\section*{At what plugged fraction does a stuffed grain boundary block?}

I model a Ta grain boundary, stuffed with oxygen and facing Cu, as a square network of equal jump links for Cu atoms. A random fraction $q=$ 0.1 of the links is plugged. The patch of boundary measures 10 nm from the Cu side to the far side and 10 nm across, and the temperature is 700 K.

How does the permeability $P$ depend on $q$? Effective-medium theory seems to give a threshold at $q=1/2$. Is that value a product of the approximation? What changes if the plugs leak, if the temperature moves, or if the patch is small?

\section*{Answer}

For perfect plugs in a large network, effective-medium theory gives
\begin{equation}
\frac{P}{P_0}=1-2q\quad(q\le 1/2),\qquad \frac{P}{P_0}=0\quad(q\ge 1/2),
\label{main}
\end{equation}
where $P_0$ belongs to the unplugged boundary. At $q=$ 0.1 the ratio is 0.80. The threshold $1/2$ is exact for this network, by duality. The straight line between the end points comes from the effective-medium closure, although its slope at $q=0$ is also exact.

\subsection*{Premises and dimensional analysis}

Let neighbouring nodes be a distance $a$ apart, and let $N_i$ be the mean number of mobile Cu atoms at node $i$. All nodes have equal site energy and the atoms jump independently. A free link is crossed at rate $\Gamma$ in either direction, a stuffed one at rate $\Gamma'\le\Gamma$. Each link is stuffed independently with probability $q$. The net current from $i$ to $j$ is
\begin{equation}
I_{ij}=\Gamma_{ij}(N_i-N_j),
\end{equation}
and in the steady state the currents at each inner node sum to zero. These are Kirchhoff's equations, with occupancy as potential and jump rate as conductance.

The patch has $n=L/a$ links in series and $m=W/a$ rows. Its two ends are held at occupancies that differ by $\Delta N$, so the areal concentrations differ by $\Delta c=\Delta N/a^2$. With total current $I$, define
\begin{equation}
P=\frac{I\,L}{W\,\Delta c}.
\end{equation}
The variables $\Gamma,\Gamma',a,L,W$ contain two dimensions, length and time. Hence
\begin{equation}
P=\Gamma a^2 f(q,r,n,m),\qquad r=\frac{\Gamma'}{\Gamma}.
\end{equation}
Without stuffing, each row carries $\Gamma\Delta N/n$, so $I=m\Gamma\Delta N/n$ and $P_0=\Gamma a^2$. Therefore $f=P/P_0$. The jump rate and the spacing set the scale of $P$, while the blocking is a matter of pure numbers. For $n,m\to\infty$ write $f(q,r)$.

If a plug raises the jump barrier by $\Delta$ and leaves the rate prefactor unchanged, then
\begin{equation}
r=e^{-\Delta/k_BT}=e^{-2u},\qquad u=\frac{\Delta}{2k_BT}.
\end{equation}
Perfect plugs are the limit $u\to\infty$.

\subsection*{One altered link}

Measure link strengths in units of $\Gamma$ and take a uniform infinite network of strength $x$. A current $J$ fed into one node leaves through four equal links, $J/4$ in each. Drawing $J$ out at a neighbouring node adds another $J/4$ in the link between the two. That link carries $J/2$, its occupancy difference is $J/(2x)$, and the strength between the two nodes is $2x$. The link itself supplies $x$, so the rest of the network supplies the other $x$.

Let the link have occupancy difference $v$ under a uniform gradient. With the link taken out, the difference is $v_o$, where $x(v_o-v)=xv$, so $v_o=2v$. With a link of strength $y$ put in, $x(2v-v')=yv'$ gives
\begin{equation}
v'=\frac{2x}{x+y}\,v .
\label{one}
\end{equation}

\subsection*{Small $q$: the exact slope}

Compare the clean network (link differences $v_l$, current $I$) with the altered one ($v'_l$, $I'$) at the same $\Delta N$. Since the currents balance at each inner node, $\sum v_l I'_l=\Delta N\,I'$ and $\sum v'_l I_l=\Delta N\,I$. Subtraction leaves the altered links:
\begin{equation}
\Delta N\,(I'-I)=-\Gamma(1-r)\sum_{\rm stuffed}v_l v'_l .
\end{equation}
In the clean network $v_l=\Delta N/n$ on the $nm$ links along the gradient and zero on the others. To first order in $q$ the stuffed links act separately, and (\ref{one}) with $x=1$, $y=r$ gives $v'_l=2v_l/(1+r)$. The mean number of stuffed links along the gradient is $qnm$. For a large patch, where the share of links near the edges vanishes,
\begin{equation}
f=1-2q\,\frac{1-r}{1+r}+O(q^2)=1-2q\tanh u+O(q^2).
\label{dilute}
\end{equation}
A perfect plug thus costs twice its share of the links: once for its own missing current, and once more because the occupancy difference across it doubles.

\subsection*{Any $q$: the effective medium}

Choose $x$ so that replacing one link of the uniform medium by a random real link leaves the mean occupancy difference unchanged, $\langle v'-v\rangle=0$. By (\ref{one}),
\begin{equation}
(1-q)\frac{1-x}{1+x}+q\,\frac{r-x}{r+x}=0 .
\label{emt}
\end{equation}
Clearing the denominators yields
\begin{equation}
x^2-(1-2q)(1-r)\,x-r=0 .
\end{equation}
Take the positive root as $f$. Because $(1-r)/(2\sqrt r)=\sinh u$, it can be written as
\begin{equation}
f=\sqrt r\;e^{\,{\rm asinh}\,s},\qquad s=(1-2q)\sinh u .
\label{scal}
\end{equation}
Apart from the factor $\sqrt r$, the plugged fraction and the leak enter through the single variable $s$. For $r\to0$ this root becomes (\ref{main}).

\subsection*{Why the threshold is exact}

Place a new node in each mesh of the network, and cross each link of strength $y$ by a new link of strength $1/y$. Turning the current pattern by a quarter turn makes currents into occupancy differences and the reverse. The large-scale strength of the new network is therefore $1/f$. The new network is again square, with strength 1 at probability $1-q$ and $1/r$ at probability $q$. Multiplying all its strengths by $r$ gives the original problem with $q$ replaced by $1-q$, so
\begin{equation}
f(q,r)\,f(1-q,r)=r,\qquad f(1/2,r)=\sqrt r .
\label{dual}
\end{equation}

A patch with $n=m=2$ shows the same exchange. It has five links: $g_1,g_2$ in series in the upper row, $g_3,g_4$ in the lower row, and $g_5$ between the midpoints. Its strength is
\begin{equation}
G=\frac{g_1g_2g_3+g_1g_2g_4+g_1g_3g_4+g_2g_3g_4+g_5(g_1+g_3)(g_2+g_4)}{(g_1+g_2)(g_3+g_4)+g_5(g_1+g_2+g_3+g_4)} .
\end{equation}
Inverting all five strengths and exchanging the places of links 2 and 3 turns $G$ into $1/G$.

Now let the plugs be perfect. Weakening links cannot raise the current (Rayleigh's monotonicity law), so for $q\ge1/2$ and every $r>0$
\begin{equation}
f(q,0)\le f(1/2,0)\le f(1/2,r)=\sqrt r .
\end{equation}
Letting $r\to0$ gives $f(q,0)=0$: the boundary blocks.

For $q<1/2$, a theorem of Grimmett and Kesten states that an $n\times n$ patch has, with probability tending to 1, at least $Cn$ disjoint open crossings, with $C>0$. Let their lengths be $\ell_i$. Together they use at most $2n^2$ links. The crossings act in parallel, and the Cauchy--Schwarz inequality gives
\begin{equation}
f\ge\sum_i\frac1{\ell_i}\ge\frac{(Cn)^2}{2n^2}=\frac{C^2}{2}>0 .
\end{equation}
So $q=1/2$ separates conduction from blocking, without any use of the effective medium.

The agreement of the two thresholds has a reason. Formula (\ref{scal}) obeys (\ref{dual}), because $s$ changes sign under $q\to1-q$ and asinh is odd. Any other odd function in place of asinh would obey (\ref{dual}) too. Duality therefore fixes the value at $q=1/2$ and leaves the shape of the curve to the closure.

\subsection*{Regimes of the plugged fraction}

In the effective medium with perfect plugs, the relative resistance of the boundary is
\begin{equation}
\frac1f=\frac1{1-2q}=1+2q+4q^2+\dots
\end{equation}
In the effective medium it grows near the threshold as $1/[2(1/2-q)]$. The added resistance $2q/(1-2q)$ equals the clean resistance at $q=1/4$, which I take as the crossover between the dilute regime and the threshold regime. At $q=$ 0.1 the added part is 0.25 of the clean resistance, on the dilute side. In the effective medium, reducing the current by a factor $M$ takes $q=(1-1/M)/2$.

For leaky plugs and $q\to1$, (\ref{dual}) converts (\ref{dilute}) into
\begin{equation}
f=r\left[1+2(1-q)\tanh u\right]+O((1-q)^2).
\end{equation}
The few free links now enhance a uniformly slow boundary.

\subsection*{Regimes of the leak}

Expanding (\ref{scal}) for small $r$ at fixed $q$ gives
\begin{equation}
f=(1-2q)+\frac{4q(1-q)}{1-2q}\,r+O(r^2)\quad(q<1/2),
\label{leak}
\end{equation}
\begin{equation}
f=\frac{r}{2q-1}+O(r^2)\quad(q>1/2).
\end{equation}
Both coefficients of $r$ diverge at the threshold, where the expansion gives way to
\begin{equation}
f=\sqrt r\left(1+s+\tfrac12s^2+\dots\right),\qquad |s|\ll1 .
\end{equation}
The crossover lies at $|s|=1$, that is at
\begin{equation}
q_\pm=\frac12\pm\frac1{2\sinh u}.
\label{window}
\end{equation}
For small $r$ the half-width of this window is $\sqrt r$. In the effective medium, a leak rounds the threshold over a range of $q$ proportional to the square root of the leak.

The plot below shows the effective-medium $f$ of a large network against $q$, for perfect plugs and for fixed leak ratios $r=$ 0.01 and $r=$ 0.1. With perfect plugs the straight line reaches zero at $q=1/2$ and stays there. The leak turns this corner into a smooth bend, which is wider for the larger $r$, and leaves a permeability $f=r$ when every link is plugged.

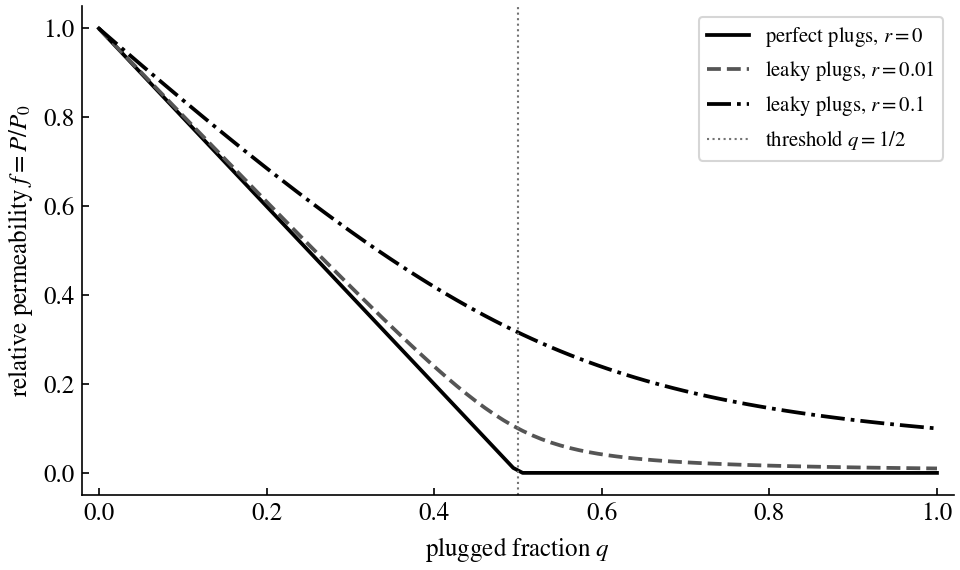

\subsection*{Regimes of the temperature}

For $k_BT\gg\Delta$, expand the logarithm of (\ref{scal}) in $u$:
\begin{equation}
\ln f=-\frac{q\Delta}{k_BT}+\frac23\,q(1-q)(1-2q)\,u^3+O(u^5).
\end{equation}
To leading order $f=r^q$, the geometric mean of the link strengths, and no threshold is visible. For $q\ne1/2$ and temperatures low enough that $|s|\gg1$, the expansions in $r$ apply. The condition $|s|=1$ gives the crossover temperature at fixed $q$:
\begin{equation}
T_\times=\frac{\Delta}{2k_B\,{\rm asinh}(1/|1-2q|)} .
\end{equation}
As $q\to1/2$ it falls to zero as $\Delta/[2k_B\ln(2/|1-2q|)]$.

The stuffing also adds an activation energy to that of $\Gamma$:
\begin{equation}
E_f=-\frac{\partial\ln f}{\partial(1/k_BT)}=\frac\Delta2\left[1-\frac{(1-2q)\cosh u}{\sqrt{1+(1-2q)^2\sinh^2u}}\right].
\label{act}
\end{equation}
At high temperature $E_f\to q\Delta$. At low temperature it tends to $0$ below the threshold, to $\Delta/2$ at it, and to $\Delta$ above it. In this model the temperature dependence tells on which side of the threshold a boundary lies.

\subsection*{Regimes of the patch size}

A finite patch with perfect plugs can be blocked at $q<1/2$ by chance. This requires a wall of plugged links from one side of the patch to the other, cutting each of the $m$ rows. The first cut has $n$ possible places, and each further step of the wall has at most three. Counting the first $m$ cuts bounds the blocking probability:
\begin{equation}
B\le n\,3^{m-1}q^m=\frac n3(3q)^m .
\label{wall}
\end{equation}
For $q<1/3$ and $n>3$ the bound falls below 1 once $m$ exceeds
\begin{equation}
m_\times=\frac{\ln(n/3)}{\ln[1/(3q)]} .
\end{equation}
In the opposite case $q>2/3$, the same count for open paths bounds the probability of a crossing by $(m/3)[3(1-q)]^n$.

At $q=1/2$ a patch with $n=m$ maps onto itself under duality. Either an open path crosses it or a wall does, with equal chances, so it is blocked with probability $1/2$ at every size. For the five-link patch, the crossing probability follows from the two states of link 5:
\begin{equation}
C_2=(1-q)(1-q^2)^2+q\left\{1-\left[1-(1-q)^2\right]^2\right\}.
\end{equation}
It satisfies $C_2(q)+C_2(1-q)=1$, which gives $1/2$ at the threshold. The sharp threshold belongs to the limit of a large patch.

\subsection*{Numbers for the stuffed boundary}

The following are assumed parameters of the model, so the results are the model's and not measured properties of Ta or Cu: spacing $a=$ 0.25 nm, added barrier $\Delta=$ 0.5 eV, free jump rate $\Gamma=$ 10⁴ s$^{-1}$ at the stated temperature, and occupancy difference $\Delta N=$ 0.01. I also assign the large-network $f$ to the patch.

\begin{itemize}
\item The leak ratio is $r=$ 2.51 × 10⁻⁴, with $u=$ 4.14.
\item At $q=$ 0.1, (\ref{scal}) gives $f=$ 0.800. The leak contributes 1.13 × 10⁻⁴ of this.
\item The permeability is $P=$ 5.00 × 10⁻¹⁶ m$^2$/s, and the patch passes $I=\Gamma f(W/L)\Delta N=$ 80.0 atoms per second.
\item The leak window (\ref{window}) runs from $q_-=$ 0.484 to $q_+=$ 0.516, so the stated $q$ lies below it.
\item The crossover temperature at this $q$ is $T_\times=$ 2770 K. The stated temperature is lower, which puts the boundary in the regime of (\ref{leak}).
\item The patch has $n=$ 40 and $m=$ 40. For perfect plugs, (\ref{wall}) bounds the chance of complete blocking by 1.62 × 10⁻²⁰, and $m_\times=$ 2.15.
\end{itemize}

With the same $\Delta$ and temperature, other plugged fractions give:

\begin{center}
\begin{tabular}{cccc}
$q$ & $f$, perfect plugs & $f$, leaky plugs & $E_f/\Delta$\\
\hline
0.1 & 0.80 & 0.800 & 1.41 × 10⁻⁴\\
0.4 & 0.20 & 0.201 & 0.00592\\
0.49 & 0.020 & 0.0287 & 0.233\\
$1/2$ & 0 & 0.0159 & $1/2$\\
0.6 & 0 & 0.00125 & 0.994
\end{tabular}
\end{center}

At $q=$ 0.1 the stuffing slows the steady supply of Cu by a factor 1.25. Reaching the threshold would take 5 times as many plugged links. Beyond it, the remaining current is set by the leak through the plugs.